Appendix A. Limits and scaling of the cubic disorientation distribution

A.1 Premises and dimensional analysis

Two grains of a cubic crystal have orientations g₁ and g₂, proper rotations from crystal to sample axes. The orientations g and gS describe the same grain for each S in the group O of the 24 rotations of the cube. The misorientation u = g₁⁻¹g₂ is therefore equivalent to S₁⁻¹uS₂, which is conjugate to uS₂S₁⁻¹ and has the same angle. The disorientation is thus the smallest angle among the 24 rotations uS. Angles in formulas are in radians, p(ω) is the density of the disorientation, and F(ω) is the probability that it lies below ω.

Grains are called random if their orientations are independent of one another and of the grain geometry, and follow the invariant (Haar) measure. Then u follows that measure too, and F is the expected fraction of boundaries, by number, below the threshold ω.

These premises contain no energy, time or temperature. A grain length d forms no pure number by itself, so it cannot enter F, which depends on the threshold, the symmetry group and, in the model of A.7, the texture width s. A sample length L supplies the ratio L/d, which governs fluctuations.

A rotation by ω about the unit vector n corresponds to the two unit quaternions ±(cos(ω/2), n sin(ω/2)) of SU(2), and the Haar measure is uniform on their sphere. In terms of the Rodrigues vector r = n tan(ω/2), with ρ = |r| and dΩ the solid angle of n, the normalised measure is

dμ = d³r/[π²(1 + ρ²)²] = (1 − cos ω) dω dΩ/(4π²). (A1)

A.2 The fundamental zone

Let S rotate by θ, with 0 < θ ≤ π, about the unit vector m. The quaternions of uS and uS⁻¹ have the scalar part of u multiplied by cos(θ/2) ∓ (r·m) sin(θ/2). Neither has a smaller angle than u if both factors are at most 1 in magnitude, that is, if |r·m| ≤ tan(θ/4). The quarter turns about ⟨100⟩ and the third turns about ⟨111⟩ give

|rᵢ| ≤ a ≡ √2 − 1, |r₁| + |r₂| + |r₃| ≤ 1. (A2)

The half turns give |rᵢ| ≤ 1 and |rᵢ| + |rⱼ| ≤ √2, which (A2) implies. The zone is a truncated cube, and its 24 images fill the group, each with measure 1/24.

Its six octagons lie at distance a from the origin and its eight triangles at b = 1/√3. Twelve edges join two octagons, with midpoints like (a, a, 0), and 24 join an octagon to a triangle, with midpoints like (a, a/√2, a/√2). Both kinds lie at distance √2 a. Since 1 − 2a = a², the 24 vertices are the permutations and sign changes of (a, a, a²). They fix the largest disorientation ωₘ:

ρₘ² = 23 − 16√2, 1 + ρₘ² = 8a²,

cos ωₘ = (1 − ρₘ²)/(1 + ρₘ²) = (2√2 − 1)/4. (A3)

A.3 The distribution and its crossovers

Let η be the fraction of the sphere of radius ρ = tan(ω/2) inside the zone. By (A1),

p(ω) = (24/π)(1 − cos ω) η. (A4)

A face at distance D < ρ removes a cap containing the fraction (1 − D/ρ)/2 of the sphere. Subtracting the caps and using (1 − cos ω)/ρ = sin ω gives

p = (24/π)(1 − cos ω) for ρ ≤ a,

p = (24/π)[3a sin ω − 2(1 − cos ω)] for a ≤ ρ ≤ b,

p = (24/π)[(3a + 4b) sin ω − 6(1 − cos ω)] for b ≤ ρ ≤ √2 a. (A5)

Beyond √2 a, caps overlap in a lens at each edge, and the lenses must be added back. Caps of faces with no common edge do not meet below ρ = 1/√2 > ρₘ, and no three caps meet below ρₘ.

The sphere cuts each edge at h = √(ρ² − 2a²) from its midpoint. By the Gauss–Bonnet theorem a lens has the solid angle 2ψ − 2(φ₁D₁ + φ₂D₂)/ρ. Here φ is the angle that h subtends at the face centre: tan φ = h/a for an octagon and √3 h/a² for a triangle. For face normals an angle γ apart, the spherical sine and cosine rules give the corner angle ψ of the lens as tan ψ = hρ sin γ/(D₁D₂ − ρ² cos γ). Twelve lenses have cos γ = 0 and 24 have cos γ = b, so that for √2 a ≤ ρ ≤ ρₘ

η = (3a + 4b)/ρ − 6 + (6/π){arctan(hρ/a²) + 2 arctan[√2 hρ/(a − ρ²)] − (4a/ρ) arctan(h/a) − (2b/ρ) arctan(√3 h/a²)}. (A6)

Equations (A4)–(A6) are the Mackenzie distribution. Integration gives F at the four contacts between sphere and zone:

Contact | ρ | ω | F
octagons | a | 45.00° | 0.5981
triangles | b | 60.00° | 0.9923
edges | √2 a | 60.72° | 0.9975
vertices | ρₘ | 62.80° | 1

The density rises in the first range of (A5) and falls in the other two. Because the zone is convex, η cannot increase with ρ, which keeps p in the last range below its value at π/4. The maximum is therefore a cusp at π/4. The median is 42.3° and the mean is 40.7°.

The cusp at 45° marks where the density p(ω) of random cubic grains, plotted in percent per degree, leaves the curve (24/π)(1 − cos ω) of a sphere lying wholly inside the zone. Beyond it, the gap between the curves comes from the part of the sphere outside the zone. The fall steepens when the sphere reaches the triangles at 60°, and the density vanishes at ωₘ = 62.80°.

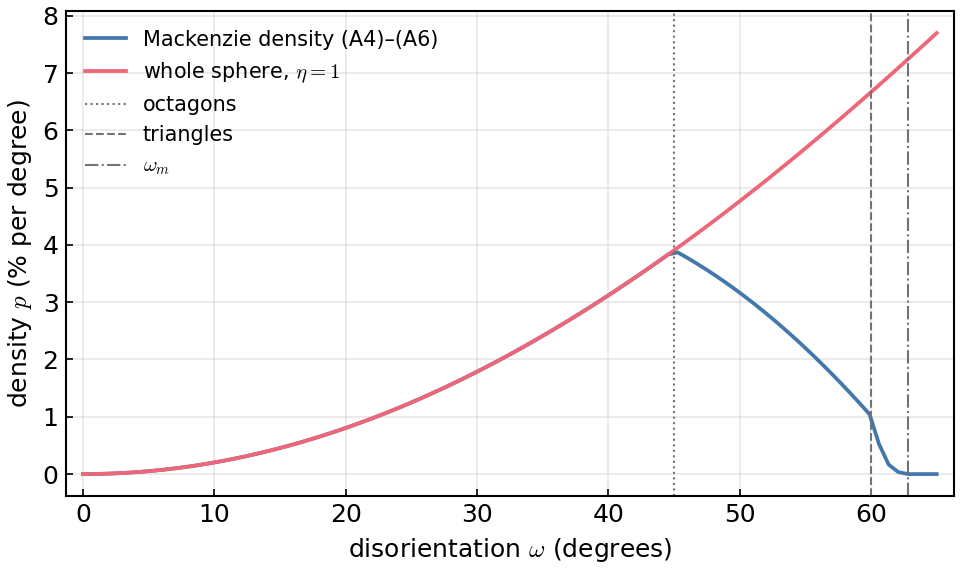

A.4 Small threshold

For ω ≤ π/4,

F = (24/π)(ω − sin ω) = (4/π)ω³[1 − ω²/20 + O(ω⁴)]. (A7)

The cube is the volume of a ball in the three rotation parameters. The local exponent is d ln F/d ln ω = 3 − ω²/10 + O(ω⁴). The series alternates with decreasing terms, so F lies below the cubic law by less than the fraction ω²/20, which is 3.1% at π/4. The cubic law thus holds to that accuracy until the sphere reaches the octagons.

A.5 Threshold near the largest angle

Near the vertex v = (a, a, a²), take the coordinates t₁ = a − r₁, t₂ = a − r₂ and t₃ = 1 − r₁ − r₂ − r₃. They are non-negative in the zone and have unit Jacobian. With Δ = r − v,

x ≡ ρₘ² − ρ² = 2λ − |Δ|², λ = a²[√2(t₁ + t₂) + t₃].

The tetrahedron below a given λ has volume λ³/(12a⁶). The triangle λ = 1 has its corners at Δ = w₁, w₂, w₃, equal to (−1, 0, 1)/(√2 a²), (0, −1, 1)/(√2 a²) and (0, 0, −1)/a². The mean of Q = |Δ|² over it is

(Σ|wᵢ|² + |Σwᵢ|²)/12 = (4 + a²)/(12a⁴).

Along the ray from v through a point of this triangle, λ = x/2 + Qx²/8 + O(x³). Averaging λ³ gives the volume of one corner outside the sphere,

V = [x³/(96a⁶)][1 + (4 + a²)x/(16a⁴) + O(x²)].

Over this volume the mean of ρₘ² − ρ² is 3x/4 to leading order, so the mean density in (A1) is [1 + 3x/(16a²)]/(64π²a⁴). Multiplying by 24 vertices and by 24 for the normalisation,

1 − F = [3x³/(32π²a¹⁰)][1 + (1 + a²)x/(4a⁴) + O(x²)].

With δ = ωₘ − ω one has x = 8a²ρₘδ[1 − (1 + 3ρₘ²)δ/(4ρₘ) + O(δ²)]. Hence

1 − F = Kδ³[1 + κδ + O(δ²)], (A8)

K = 48ρₘ³/(π²a⁴) = 37.6,

κ = 2ρₘ(1 + a²)/a² − 3(1 + 3ρₘ²)/(4ρₘ) = 5.73.

The density vanishes as 3Kδ², quadratically as at the lower end. The derivation needs separate corners, δ < 2.08°, and the correction κδ reaches a tenth at δ = 1.0°. At δ = 1°, (A8) gives 2.20 × 10⁻⁴, and integration of (A6) gives 2.25 × 10⁻⁴.

A.6 Order of the symmetry group

Replace O by a finite rotation group of order N whose highest axis is ν-fold. With the rotation angle as distance, its elements are at least 2π/ν apart. Balls of radius ω about them are disjoint for ω ≤ π/ν, and then

F = N(ω − sin ω)/π = (Nω³/6π)[1 − ω²/20 + O(ω⁴)]. (A9)

The leading scaling variable is Nω³. For N = 1 the closed form holds up to ω = π. At larger radii than π/ν the balls overlap and the closed form is an upper bound on F. The largest disorientation is therefore at least the root ω* of ω − sin ω = π/N. For large N, inversion of the series gives

ω* = y[1 + y²/60 + O(y⁴)], y = (6π/N)^(1/3).

For N = 24 the two terms give 53.61° and the root is 53.64°, against ωₘ = 62.80°.

A.7 Texture width

To describe grains clustered about one orientation, assume that u has, relative to dμ, the rotational diffusion density of width s,

f = Σₗ (2l + 1) exp[−l(l + 1)s²/2] χₗ, l = 0, 1, 2, …,

where χₗ(ω) = sin[(l + 1/2)ω]/sin(ω/2) is the character of angular momentum l. For ω ≤ π/4, F is the integral of f over 24 disjoint balls. Since (1 − cos ω)χₗ = cos lω − cos[(l + 1)ω], the integral of χₗ over the ball about the identity is

Iₗ = {sin(lω)/l − sin[(l + 1)ω]/(l + 1)}/π, I₀ = (ω − sin ω)/π.

By Schur's lemma the ball about S gives χₗ(S)Iₗ/(2l + 1). Summing over the classes of O,

F = 24 Σₗ cₗ Iₗ exp[−l(l + 1)s²/2], (A10)

cₗ = [2l + 1 + 6χₗ(π/2) + 8χₗ(2π/3) + 9χₗ(π)]/24.

The number cₗ counts the cubic invariants of rank l and equals 1, 0, 0, 0, 1, 0, 1 for l = 0 to 6. For large s the first correction to random grains therefore has rank 4:

F = 24I₀[1 + (I₄/I₀) exp(−10s²) + O(exp(−21s²))]. (A11)

This correction equals the random term at the crossover width s* = [ln(I₄/I₀)/10]^(1/2). As ω → 0, I₄/I₀ tends to 9, so s* tends to a constant, 26.9°.

For small s, Poisson summation of f gives the density of the angle of u as

√(2/π) s⁻³ exp(s²/8) 2ω sin(ω/2) exp(−ω²/2s²),

plus images displaced by multiples of 2π. The images and the other 23 balls involve angles of at least π/4, so their contributions vanish faster than any power of s. At fixed z = ω/s the density in z is √(2/π) z² exp(−z²/2)[1 + s²(3 − z²)/24 + O(s⁴)], whose integral is

F = erf(z/√2) − √(2/π) z exp(−z²/2)(1 − ω²/24) + O(s⁴). (A12)

This is a Maxwell distribution with a curvature correction. It passes from growth as z³ to saturation at z of order 1.

A.8 Sample length

Consider a line of random grains of equal length d, each spanning its cross-section, with M = L/d − 1 boundaries. Whatever the preceding orientations, the next is Haar distributed, so the M misorientations are independent. The number below the threshold is binomial, with mean MF and relative standard deviation √[(1 − F)/(MF)].

The probability of at least one such boundary is 1 − (1 − F)^M. For MF ≪ 1 it is MF − M(M − 1)F²/2 + …, and for large M it approaches 1 as 1 − exp(−M/M*), with the crossover

M* = −1/ln(1 − F) = 1/F − 1/2 + O(F). (A13)

By (A7), M* scales as π/(4ω³) at small threshold.

A.9 Numbers for recrystallised aluminium

Take a recrystallised aluminium wiring line, whose face-centred cubic lattice has the rotation group O, and assume that its grains are random. The following results belong to this model. The threshold of 15° lies below π/4, so (A7) gives the low-angle fraction

F = 2.277%.

The cubic law alone gives 2.285%, and its relative correction ω²/20 is 0.34%. The local exponent is 2.993, and F changes by 0.454 percentage points per degree of threshold. Thresholds of 5° and 10° give 0.0846% and 0.676%.

For assumed texture widths, the fraction below 15° is:

s | series (A10) | small s (A12) | large s (A11)
5° | 97.1% | 97.1% | 18.8%
10° | 47.9% | 47.9% | 15.4%
20° | 9.64% | 9.63% | 7.54%
30° | 3.50% | 3.19% | 3.43%
45° | 2.31% | 1.02% | 2.31%

Here I₄/I₀ = 7.83 and s* = 26.0°, where the full series gives 2.13 times the random fraction.

For random grains with an assumed length d = 1 µm, the crossover (A13) lies at M* = 43.4, and low-angle boundaries are on average d/F = 43.9 µm apart. A line of assumed length L = 1000 µm has 999 boundaries, of which 22.7 are expected to be low-angle, with a standard deviation of 4.71. Reducing the relative standard deviation to a tenth takes 4300 boundaries.